\section{Positive metrics and the Swanson oscillator}

A Hamiltonian that is not Hermitian can have real eigenvalues because it is Hermitian in a second inner product. This section proves the statement for diagonalisable operators, constructs the inner product for a quadratic boson Hamiltonian, and applies it to the uniform magnon mode of a ferromagnet in the Dyson--Maleev representation. Inner products are linear in the second argument, and $\hbar=1$ except where $\hbar$ is written.

\subsection{The theorem for a diagonalisable operator}

Let $\{e_n\}$ be an orthonormal basis of a separable Hilbert space. Call $H$ diagonalisable if
\begin{equation}
H=TDT^{-1},\qquad De_n=E_ne_n ,
\label{eq:diag}
\end{equation}
where $T$ is bounded with a bounded inverse, and $D$ is diagonal with its natural domain. In finite dimension this is the usual definition. The vectors
\begin{equation}
\psi_n=Te_n,\qquad \phi_n=(T^{-1})^\dagger e_n
\end{equation}
satisfy $H\psi_n=E_n\psi_n$. Since $H^\dagger=(T^{-1})^\dagger D^\dagger T^\dagger$, they also satisfy
\begin{equation}
H^\dagger\phi_n=E_n^*\phi_n,\qquad
\langle\phi_m|\psi_n\rangle=\langle e_m|T^{-1}Te_n\rangle=\delta_{mn}.
\end{equation}
The $\phi_n$ are the left eigenvectors of $H$, normalised against the $\psi_n$.

\textbf{Theorem.} Let $H$ be diagonalisable in the sense of \eqref{eq:diag}. All $E_n$ are real if and only if there is a bounded positive operator $\eta$ with a bounded inverse such that
\begin{equation}
H^\dagger=\eta H\eta^{-1}.
\label{eq:ph}
\end{equation}
When the $E_n$ are real, one such operator is
\begin{equation}
\eta=\sum_n|\phi_n\rangle\langle\phi_n| .
\label{eq:sum}
\end{equation}

\emph{Real eigenvalues imply a metric.} For any vector $f$,
\begin{equation}
\sum_n\phi_n\langle\phi_n|f\rangle
=(T^{-1})^\dagger\sum_n e_n\langle e_n|T^{-1}f\rangle
=(T^{-1})^\dagger T^{-1}f .
\end{equation}
The sum therefore converges to $\eta=(T^{-1})^\dagger T^{-1}$, which is bounded and has the bounded inverse $TT^\dagger$. It is positive because $\langle f|\eta f\rangle=\|T^{-1}f\|^2>0$ for $f\neq0$. Substitution gives
\begin{equation}
\eta H\eta^{-1}=(T^{-1})^\dagger T^{-1}\,TDT^{-1}\,TT^\dagger
=(T^{-1})^\dagger D\,T^\dagger .
\end{equation}
For real $E_n$ one has $D=D^\dagger$, and the right-hand side is $H^\dagger$.

\emph{A metric implies real eigenvalues.} Let \eqref{eq:ph} hold and let $H\psi=E\psi$ with $\psi\neq0$. Then
\begin{equation}
E\langle\psi|\eta\psi\rangle=\langle\psi|\eta H\psi\rangle
=\langle\psi|H^\dagger\eta\psi\rangle=\langle H\psi|\eta\psi\rangle
=E^*\langle\psi|\eta\psi\rangle .
\label{eq:real}
\end{equation}
Positivity makes $\langle\psi|\eta\psi\rangle$ nonzero, so $E=E^*$. This completes the proof.

The operator $\eta$ is called a metric because $\langle f|g\rangle_\eta=\langle f|\eta g\rangle$ is an inner product. With $\rho=\eta^{1/2}$, the operator $h=\rho H\rho^{-1}$ is Hermitian in the original inner product:
\begin{equation}
h^\dagger=\rho^{-1}H^\dagger\rho=\rho^{-1}\rho^2H\rho^{-2}\rho=h .
\end{equation}

The metric is not unique. Let the $E_n$ be real and nondegenerate, and let $\eta'$ be any metric. From $H^\dagger\eta'\psi_n=\eta'H\psi_n=E_n\eta'\psi_n$ it follows that $\eta'\psi_n=c_n\phi_n$, with $c_n=\langle\psi_n|\eta'\psi_n\rangle>0$. Hence
\begin{equation}
\eta'=\sum_n c_n|\phi_n\rangle\langle\phi_n| ,
\label{eq:family}
\end{equation}
which is the form \eqref{eq:sum} for rescaled eigenvectors. A further requirement, such as the choice of a second observable, is needed to select a metric.

\subsection{The Swanson Hamiltonian in position form}

Let $[a,a^\dagger]=1$ and let $w,\alpha,\beta$ be real energies with
\begin{equation}
w>|\alpha+\beta| .
\label{eq:cond}
\end{equation}
Consider
\begin{equation}
H=w\left(a^\dagger a+\tfrac12\right)+\alpha a^2+\beta a^{\dagger2}.
\label{eq:sw}
\end{equation}
Its formal adjoint has $\alpha$ and $\beta$ exchanged, so $H$ is not Hermitian for $\alpha\neq\beta$. Define dimensionless variables by
\begin{equation}
a=\frac{x+ip}{\sqrt2},\qquad a^\dagger=\frac{x-ip}{\sqrt2},\qquad [x,p]=i .
\end{equation}
Then
\begin{align}
a^\dagger a+\tfrac12&=\tfrac12(x^2+p^2),\\
a^2&=\tfrac12\left[x^2-p^2+i(xp+px)\right],\\
a^{\dagger2}&=\tfrac12\left[x^2-p^2-i(xp+px)\right].
\end{align}
With $A=w-\alpha-\beta$, which is positive by \eqref{eq:cond}, the Hamiltonian becomes
\begin{equation}
H=\frac A2p^2+\frac{w+\alpha+\beta}{2}x^2+\frac{i(\alpha-\beta)}2(xp+px).
\label{eq:xp}
\end{equation}

Now complete the square in $p$. Set
\begin{equation}
\gamma=\frac{\alpha-\beta}{w-\alpha-\beta}
\end{equation}
and use $(p+i\gamma x)^2=p^2+i\gamma(xp+px)-\gamma^2x^2$. The coefficient of $x^2/2$ that remains is
\begin{equation}
w+\alpha+\beta+A\gamma^2
=\frac{w^2-(\alpha+\beta)^2+(\alpha-\beta)^2}{A}
=\frac{w^2-4\alpha\beta}{A}.
\end{equation}
Therefore
\begin{equation}
H=\frac A2(p+i\gamma x)^2+\frac{\Omega^2}{2A}x^2,\qquad
\Omega=\sqrt{w^2-4\alpha\beta}.
\label{eq:square}
\end{equation}
The root is real and positive, because $4\alpha\beta\le(\alpha+\beta)^2<w^2$.

\subsection{Metric and eigenvalues}

With $p=-i\,d/dx$, differentiation of a Gaussian factor gives
\begin{equation}
e^{\gamma x^2/2}\,p\,e^{-\gamma x^2/2}=p+i\gamma x .
\end{equation}
Define $\rho=e^{-\gamma x^2/2}$. Equation \eqref{eq:square} then reads
\begin{equation}
H=\rho^{-1}h\rho,\qquad h=\frac A2p^2+\frac{\Omega^2}{2A}x^2 .
\label{eq:sim}
\end{equation}
To diagonalise $h$, let $s=\Omega/A$ and $b=\sqrt{s/2}\,x+ip/\sqrt{2s}$. Then $[b,b^\dagger]=1$ and
\begin{equation}
\Omega\left(b^\dagger b+\tfrac12\right)
=\frac{\Omega s}{2}x^2+\frac{\Omega}{2s}p^2=h .
\end{equation}
The eigenvalues of $h$ are $(n+\frac12)\Omega$ with $n=0,1,2,\dots$. Its orthonormal eigenfunctions are
\begin{equation}
\chi_n(x)=\frac{(s/\pi)^{1/4}}{\sqrt{2^n n!}}\,H_n(\sqrt s\,x)\,e^{-sx^2/2},
\end{equation}
where $H_n$ is a Hermite polynomial. The corresponding right and left eigenfunctions of $H$ are
\begin{equation}
\psi_n=e^{\gamma x^2/2}\chi_n,\qquad \phi_n=e^{-\gamma x^2/2}\chi_n .
\label{eq:lr}
\end{equation}
Both must be square integrable, which requires $s>|\gamma|$. This follows from \eqref{eq:cond}, since
\begin{equation}
s^2-\gamma^2=\frac{w^2-4\alpha\beta-(\alpha-\beta)^2}{A^2}
=\frac{w+\alpha+\beta}{w-\alpha-\beta}>0 .
\end{equation}

For $\gamma\neq0$ one of the operators $e^{\pm\gamma x^2}$ is unbounded, so the metric relation needs a stated domain. Let $\mathcal D$ be the span of the $\psi_n$, that is, all polynomials times $e^{-(s-\gamma)x^2/2}$. Let $\mathcal D'$ be the span of the $\phi_n$, that is, all polynomials times $e^{-(s+\gamma)x^2/2}$. Polynomials times a fixed decaying Gaussian are dense in $L^2(\mathbb R)$, so both spans are dense. Take $H$ to be the closure of its action on $\mathcal D$. Integration by parts, with boundary terms removed by the Gaussian decay, shows that $H^\dagger$ acts on $\mathcal D'$ as \eqref{eq:sw} with $\alpha$ and $\beta$ exchanged. This exchange changes the sign of $\gamma$ and leaves $h$ unchanged, so $H^\dagger=\rho h\rho^{-1}$ on $\mathcal D'$.

The operator
\begin{equation}
\boxed{\;\eta=\rho^2=\exp\left[-\frac{\alpha-\beta}{w-\alpha-\beta}\,x^2\right],
\qquad x=\frac{a+a^\dagger}{\sqrt2}\;}
\label{eq:eta}
\end{equation}
maps $\mathcal D$ onto $\mathcal D'$ and is positive. For $f\in\mathcal D$,
\begin{equation}
H^\dagger\eta f=\rho h\rho^{-1}\rho^2f=\rho h\rho f
=\rho^2\rho^{-1}h\rho f=\eta Hf .
\end{equation}
This is \eqref{eq:ph} on the stated domain. The sum over left eigenvectors gives the same operator: each $f\in\mathcal D$ is a finite combination $f=\sum_n\psi_n\langle\phi_n|f\rangle$, and $\eta\psi_n=\phi_n$, so $\eta f=\sum_n\phi_n\langle\phi_n|f\rangle$.

There are no further eigenvalues. If $H\psi=E\psi$, then $(E-E_n)\langle\phi_n|\psi\rangle=0$ for every $n$. If $E$ differs from every $E_n$, then $\psi$ is orthogonal to the dense set $\mathcal D'$ and vanishes. The eigenvalues are thus
\begin{equation}
\boxed{\;E_n=\left(n+\tfrac12\right)\sqrt{w^2-4\alpha\beta},\qquad n=0,1,2,\dots\;}
\label{eq:En}
\end{equation}

\subsection{Two metrics and two choices of observable}

Suppose that $x$ is to be Hermitian in the new inner product and that the metric is a smooth function of $x$. Write it as $\eta g(x)$. Since $H^\dagger\eta=\eta H$, the metric relation becomes $[H,g]=0$. From \eqref{eq:square},
\begin{equation}
[H,g]=-\frac A2\left[g''+2g'\left(\frac{d}{dx}-\gamma x\right)\right].
\end{equation}
The coefficient of $d/dx$ must vanish, so $g$ is constant. The choice of $x$ as an observable fixes \eqref{eq:eta} up to a positive factor.

If instead the boson number $\hat n=a^\dagger a$ is to be an observable and $\alpha\beta>0$, consider
\begin{equation}
\eta_{\rm num}=\left(\frac{\alpha}{\beta}\right)^{\hat n/2}.
\label{eq:num}
\end{equation}
For $q>0$, the operator $a^2$ lowers $\hat n$ by two and $a^{\dagger2}$ raises it by two, so on finite combinations of number states
\begin{equation}
q^{\hat n}a^2q^{-\hat n}=q^{-2}a^2,\qquad
q^{\hat n}a^{\dagger2}q^{-\hat n}=q^2a^{\dagger2}.
\end{equation}
With $q^2=\alpha/\beta$, the coefficients $\alpha$ and $\beta$ are exchanged, and $\eta_{\rm num}$ satisfies the metric relation on these states. Its square root, $q^{\hat n/2}$, turns both coefficients into $\pm\sqrt{\alpha\beta}$, with the common sign of $\alpha$ and $\beta$. The resulting Hermitian operator has the same product of coefficients and hence the same $\Omega$.

\subsection{The uniform Dyson--Maleev magnon}

Take a periodic lattice of $M$ spins of length $S$, with
\begin{equation}
H_{\rm s}=-J\sum_{\langle jl\rangle}\mathbf S_j\cdot\mathbf S_l
-g\mu_{\rm B}B\sum_jS_j^z
+K\sum_j\left[(S_j^x)^2-(S_j^y)^2\right].
\end{equation}
Here the spins are dimensionless, each neighbour pair is counted once, $J>0$, and the $z$ axis is chosen so that the field favours positive $S^z$. The Dyson--Maleev representation is
\begin{equation}
S^+=\sqrt{2S}\left(1-\frac{a^\dagger a}{2S}\right)a,\qquad
S^-=\sqrt{2S}\,a^\dagger,\qquad S^z=S-a^\dagger a .
\label{eq:dm}
\end{equation}
It obeys $[S^+,S^-]=2S^z$, since
\begin{equation}
2S\left[\left(1-\frac{a^\dagger a}{2S}\right)a,\;a^\dagger\right]
=2S-a^\dagger a-a^\dagger a .
\end{equation}
It also obeys $[S^z,S^\pm]=\pm S^\pm$, because $a$ lowers and $a^\dagger$ raises $a^\dagger a$ by one. In the boson inner product $S^+$ and $S^-$ are not adjoint to each other.

The anisotropy term is $(S^x)^2-(S^y)^2=\frac12[(S^+)^2+(S^-)^2]$. Normal ordering with $a\,a^\dagger a=a^\dagger a^2+a$ gives
\begin{equation}
(S^+)^2=2S\left(1-\frac1{2S}\right)a^2+\text{terms of degree four and six},
\qquad (S^-)^2=2S\,a^{\dagger2}.
\label{eq:square-spin}
\end{equation}
The two quadratic coefficients differ. For a neighbour pair, the quadratic part of the exchange energy is
\begin{equation}
JS\,(a_j^\dagger-a_l^\dagger)(a_j-a_l).
\end{equation}

The model keeps the normal-ordered terms up to degree two. Insert $a_j=M^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_j}a_{\mathbf k}$. The mode $\mathbf k=0$ drops out of every difference $a_j-a_l$, and the anisotropy couples $\mathbf k$ to $-\mathbf k$, so the uniform mode separates from all others. Up to a constant its Hamiltonian is \eqref{eq:sw} with
\begin{equation}
w=g\mu_{\rm B}B,\qquad \alpha=K\left(S-\tfrac12\right),\qquad \beta=KS .
\label{eq:map}
\end{equation}
The energy of one magnon is the level spacing
\begin{equation}
\Omega=\sqrt{(g\mu_{\rm B}B)^2-2K^2S(2S-1)} .
\label{eq:gap}
\end{equation}
For $S=\frac12$ the anisotropy drops out of $\Omega$, in agreement with $(S^x)^2=(S^y)^2=\frac14$ for that spin.

\subsection{Numerical illustration}

Consider a model ferromagnet with assumed spin $S=$ 3.5, assumed $g=$ 2 and assumed anisotropy $K=$ 0.01 meV, in a field of 1 T. Equation \eqref{eq:map} gives
\begin{equation}
w=0.1158\ \text{meV},\qquad
\alpha=0.0300\ \text{meV},\qquad
\beta=0.0350\ \text{meV}.
\end{equation}
These values satisfy \eqref{eq:cond}. The magnon energy is $\Omega=$ 0.09593 meV, which corresponds to a frequency $\Omega/(2\pi\hbar)=$ 23.2 GHz. The metric exponent is $\gamma=$ −0.0985, so $\eta=e^{-\gamma x^2}$ grows with $|x|$.

The magnon energy $\Omega$ is plotted against the field $B$, together with the Zeeman energy $w=g\mu_{\rm B}B$, for fixed $S=$ 3.5, $g=$ 2 and $K=$ 0.01 meV. The curves begin just above 0.561 T, the field at which $w=\alpha+\beta$ and below which \eqref{eq:cond} fails. The magnon energy lies far below the Zeeman energy near this bound and approaches it as the field increases.

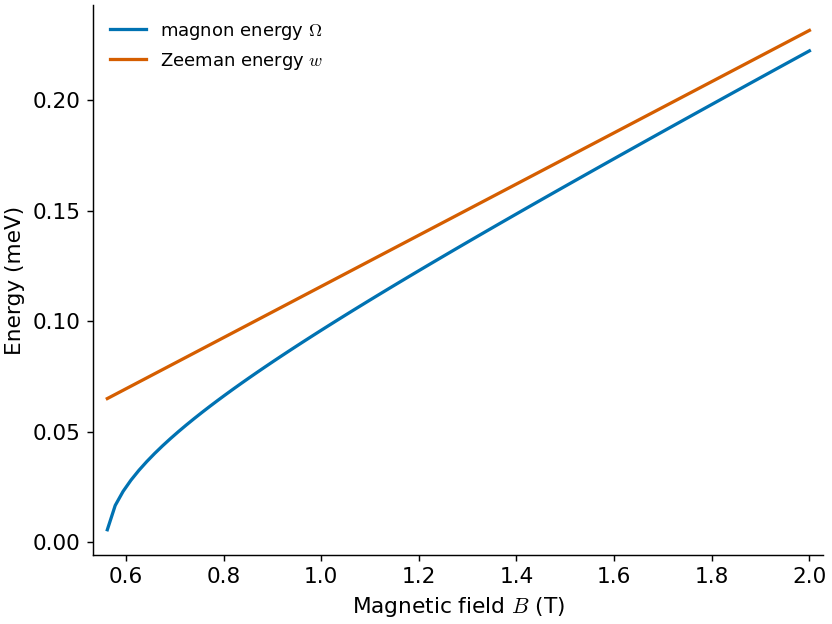

The eigenfunctions $\psi_0$ and $\psi_2$ show the role of the metric. Their ordinary overlap involves the Gaussian weight $e^{-(s-\gamma)x^2}$, whose normalised moments are $\langle x^2\rangle=1/[2(s-\gamma)]$ and $\langle x^4\rangle=3/[4(s-\gamma)^2]$. With $H_2(\sqrt s\,x)=4sx^2-2$ and $r=s/(s-\gamma)$, the mean of $H_2$ is $2r-2$ and the mean of $H_2^2$ is $12r^2-8r+4$. Hence
\begin{equation}
\frac{\langle\psi_0|\psi_2\rangle}{\|\psi_0\|\,\|\psi_2\|}
=\frac{r-1}{\sqrt{3r^2-2r+1}}=-0.0368 .
\end{equation}
In the metric inner product the overlap is $\langle\psi_0|\eta\psi_2\rangle=\langle\chi_0|\chi_2\rangle=0$. The eigenstates $\psi_0$ and $\psi_2$ of the model magnon are therefore orthogonal in the inner product defined by $\eta$, though they overlap in the boson inner product.